# Blade test of wafers with built-in opposing bow

**Student:** A blade of thickness $h$ is pushed between two bonded wafers, and the crack stops a distance $L$ ahead of it. For straight arms I convert $L$ into a bond energy. Why should it matter that each wafer would curl if it were released?

**Lecturer:** Because the curl changes two energies: that of the opened arms and that of the part still held flat. Let us fix the model first.

- The crack tip is at $x=0$ and the front edge of the blade at $x=L$. The arms run on for an overhang $s$ to the rim. The bonded part has length $b$, and $b+L+s=\Lambda$ is fixed.
- The two arms are mirror images. The deflection $w(x)$ of one arm is positive away from the bond, so $w(L)=h/2$.
- The natural curvature $k_0$ carries a sign: positive if the free arm curls away from the bond, negative if it curls toward the other wafer.
- Forces and energies are per unit width. Each arm has bending stiffness $B$, moment $M=B(w''-k_0)$ and bending energy $\tfrac{B}{2}(w''-k_0)^2$ per unit length.
- Slopes are small, shear is left out, curvature across the width is zero, and the bonded part is flat. Hence $w(0)=w'(0)=0$. The blade has flat parallel faces, is frictionless, and touches the arms at its front edge.

## Problem 1: the shape of an arm

*Find the force $P$ with which the blade pushes each arm outward, and the curvature at the crack tip.*

**Student:** The moment of an end-loaded cantilever is $P(L-x)$. Does the bow change that?

**Lecturer:** No, the moment follows from force balance. The bow enters when you turn moment into curvature.

**Solution.** For $0<x<L$,

$$w''=k_0+\frac{P}{B}(L-x).$$

Two integrations from the clamped root give

$$w(L)=\frac{k_0L^2}{2}+\frac{PL^3}{3B}=\frac h2
\quad\Rightarrow\quad
P=\frac{3B}{2L^3}\,(h-k_0L^2).$$

At the crack tip,

$$w''(0)=k_0+\frac{PL}{B}=\frac{3h}{2L^2}-\frac{k_0}{2}.$$

Beyond the blade the moment is zero, so $w''=k_0$ there and the overhang stores no bending energy.

**Student:** The natural curvature goes in as $+k_0$ and comes out as $-k_0/2$. That looks like a slip.

**Lecturer:** It follows from prescribing the opening. An outward bow supplies part of $h$ by itself, so $P$ drops. The drop in $PL/B$ is $\tfrac32k_0$, which outweighs the $k_0$ you put in. At fixed force the sign would be $+k_0$; at fixed opening it is $-k_0/2$.

## Problem 2: the energy release rate

*The blade stands still while the crack advances. Find the energy $G$ released per unit of newly opened area.*

**Student:** Here is a shortcut. Straight arms give $G=9Bh^2/(4L^4)$. The bow provides $k_0L^2$ of the opening, so may I replace $h$ by $h-k_0L^2$?

**Lecturer:** Test that on an outward bow with $h=k_0L^2$. Your expression gives zero. Yet the crack turns flat, stressed wafer into relaxed wafer, which releases energy. We need the full balance.

**Solution.** In the opened part $w''-k_0=P(L-x)/B$. The two arms together store

$$U_{\text{open}}=2\int_0^L\frac B2\left[\frac{P(L-x)}{B}\right]^2dx=\frac{P^2L^3}{3B}=\frac{3B\,(h-k_0L^2)^2}{4L^3}.$$

In the bonded part $w''=0$, so the two arms store $Bk_0^2$ per unit length. With $b=\Lambda-s-L$,

$$U=\frac{3B\,(h-k_0L^2)^2}{4L^3}+Bk_0^2(\Lambda-s-L).$$

The opening is fixed, so the blade does no work and $G=-\partial U/\partial L$ at constant $h$ and $s$.

**Student:** Constant $s$, although the crack moves?

**Lecturer:** The blade does not move relative to the rim. The length gained by $L$ is lost by $b$.

With the abbreviation $u=h/L^2-k_0$, the derivative is

$$G=B\left[\frac94u^2+3k_0u+k_0^2\right]=B\left[\frac32u+k_0\right]^2,$$

and therefore

$$\boxed{G=B\left[\frac{3h}{2L^2}-\frac{k_0}{2}\right]^2}$$

**Student:** The bracket is the crack-tip curvature from Problem 1.

**Lecturer:** Yes, $G=B\,[w''(0)]^2$. Your shortcut kept the term $\tfrac94u^2$ and lost the other two. One of them comes from the bow's share of the opening, which grows with $L$. The other is the energy of the part that was held flat.

## Problem 3: the conditions on the blade

*For which openings and overhangs does the result hold, and does the crack stop stably?*

**Student:** The blade can push but not pull. So I need $P>0$, which means $h>k_0L^2$. Is that all?

**Lecturer:** For an outward bow, yes. For an inward bow that condition is met by every positive $h$, and another one takes over: the overhang may bend back onto the blade.

**Solution.** Integrating $w''$ once gives the slope at the front edge,

$$\theta=w'(L)=\frac{3h}{4L}+\frac{k_0L}{4}.$$

At a distance $y$ beyond the edge the arm stands above the blade face by

$$w(L+y)-\frac h2=\theta y+\frac{k_0y^2}{2}.$$

- **Outward bow, $k_0>0$.** Both terms are positive, so the arm clears the blade. The condition is $h>k_0L^2$. If the opening is smaller, the arms lift off and relax to $w''=k_0$. The energy is then $Bk_0^2(\Lambda-s-L)$, and $G=Bk_0^2$. The boxed result joins this value continuously at $h=k_0L^2$.
- **Inward bow, $k_0<0$.** The blade is loaded for every $h>0$. Contact at the front edge alone requires $\theta>0$ and $s<2\theta/|k_0|$. Between crack tip and blade, $w'''=-P/B<0$, so $w'$ is concave. It starts at zero and ends at $\theta>0$, so it is positive in between and the arms do not touch each other.

For stability, differentiate at fixed $h$:

$$\frac{\partial G}{\partial L}=-\frac{6Bh}{L^3}\left[\frac{3h}{2L^2}-\frac{k_0}{2}\right].$$

The bracket is positive under either set of conditions, so $G$ falls as the crack grows. Let $\Gamma$ be the energy needed to separate unit area of the bond. A crack in equilibrium has $G=\Gamma$, and a small advance makes $G$ smaller than $\Gamma$, which stops it.

## Problem 4: which way does tensile copper bend the wafer?

*Each wafer of thickness $t$ carries a copper layer of thickness $t_f$ and tensile stress $\sigma$ on its bonded face. Find $k_0$.*

**Student:** Tension in the copper pulls on the wafers, so they want to spring apart. That makes $k_0$ positive.

**Lecturer:** Follow the face that carries the copper. Which curvature makes it shorter?

**Solution.** Bending away from the bond, $\kappa>0$, stretches the bonded face by the strain $t\kappa/2$. Take the wafer as homogeneous and the layer as thin, with a constant tension $\sigma t_f$ and no bending stiffness of its own. Stretching the layer then costs $\sigma t_f\,t\kappa/2$ per unit area. Apart from terms without $\kappa$, the energy per unit area is

$$\frac B2\kappa^2+\frac{\sigma t_ft}{2}\kappa=\frac B2\left(\kappa+\frac{\sigma t_ft}{2B}\right)^2-\frac{(\sigma t_ft)^2}{8B}.$$

Comparison with $\tfrac B2(\kappa-k_0)^2$ gives

$$k_0=-\frac{\sigma t_ft}{2B},\qquad B=\frac{E't^3}{12},$$

where $E'$ is the plane-strain modulus of the wafer.

**Student:** So the free wafers curl toward each other. Their bows still oppose, but they press the rims together.

**Lecturer:** Yes. With tensile copper at the bonded faces, $k_0$ is negative, and

$$G=B\left[\frac{3h}{2L^2}+\frac{|k_0|}{2}\right]^2.$$

**Student:** Where do I get $\sigma$?

**Lecturer:** From a thermal model. Treat the wiring as a continuous, elastic copper layer with a (001) plane parallel to the wafer. It is free of stress at a higher temperature and is cooled by $\Delta T$ on a thick wafer. The mismatch strain is $e=(\alpha_{\text{Cu}}-\alpha_s)\Delta T$ in both in-plane directions. The free surface demands $C_{11}e_z+2C_{12}e=0$, so

$$\sigma=(C_{11}+C_{12})e+C_{12}e_z=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e.$$

## Problem 5: reading the bond energy

*A strip from a bonded pair of device wafers, each 775 µm thick, is opened with a blade of thickness 100 µm. The crack stops 20 mm ahead of the blade, and the overhang is 10 mm. Find the bond energy.*

**Solution.** The compiled values for copper are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (room temperature, Blaschke), and $\alpha_{\text{Cu}}=$ 16.5 ppm/K (293 K, Kaye and Laby Online). The model holds them constant during cooling. Its assumed parameters are:

| Assumed parameter | Value |
|---|---|
| Expansion of the wafer, $\alpha_s$ | 3 ppm/K |
| Cooling from the stress-free state, $\Delta T$ | 150 K |
| Copper thickness, $t_f$ | 3 µm |
| Plane-strain modulus of the wafer, $E'$ | 180 GPa |

The steps then give:

| Quantity | Result |
|---|---|
| Copper stress, $\sigma$ | 233 MPa |
| Bending stiffness, $B$ | 6.98 N m |
| Natural curvature, $k_0$ | −0.0388 m⁻¹ |
| Slope at the blade, $\theta$ | 0.00356 rad |
| Largest allowed overhang, $2\theta/\lvert k_0\rvert$ | 184 mm |

The slope is positive and the actual overhang is below its limit, so the result applies. The bond energy is

$\Gamma=G=$ 1.09 J/m².

**Student:** And if I had ignored the bow?

**Lecturer:** Divide by the straight-arm value:

$$\frac{G}{9Bh^2/(4L^4)}=\left(1-\frac{k_0L^2}{3h}\right)^2.$$

The straight-arm formula gives 0.982 J/m². The bow raises the result by 10.6 percent of that value. With the wrong sign of $k_0$ you would have reported 0.883 J/m², which is too low by even more than the straight-arm value.

**Student:** One last objection. This bow presses the rims together, so it should hold the crack shut. Then the crack ought to be shorter than in flat wafers.

**Lecturer:** Solve $G=\Gamma$ for the length:

$$L=\sqrt{\frac{3h}{2\sqrt{\Gamma/B}+k_0}}.$$

With the same $\Gamma$, $B$ and $h$ but $k_0=0$, the crack would be 19.5 mm long. The bowed pair has the longer crack, 20 mm. The blade enforces the opening against the inward bow. That takes a larger force and a sharper bend at the crack tip, and $G=B\,[w''(0)]^2$ rises with that bend.

Solving $G=\Gamma$ for the length means finding where the falling curve $G(L)$ meets the level of the bond energy. The plot shows this for the blade of 100 µm and the stiffness $B=$ 6.98 N m, with $\Gamma=$ 1.09 J/m² and a natural curvature of magnitude 0.0388 m⁻¹ for the two bowed pairs. The inward bow lifts the curve and moves the crossing to a longer crack than for straight arms, while an outward bow of the same size moves it to a shorter one.

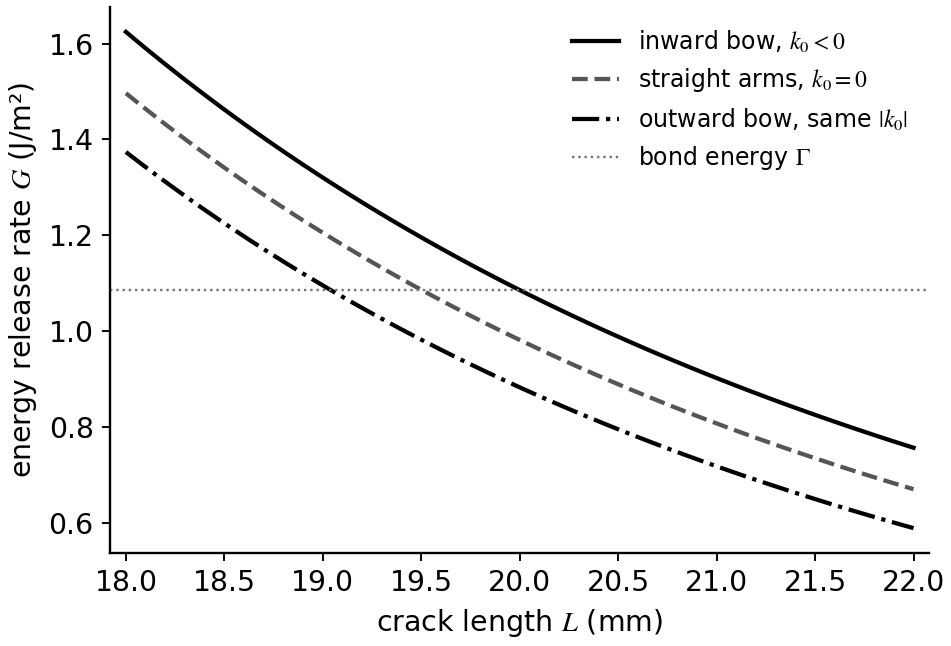

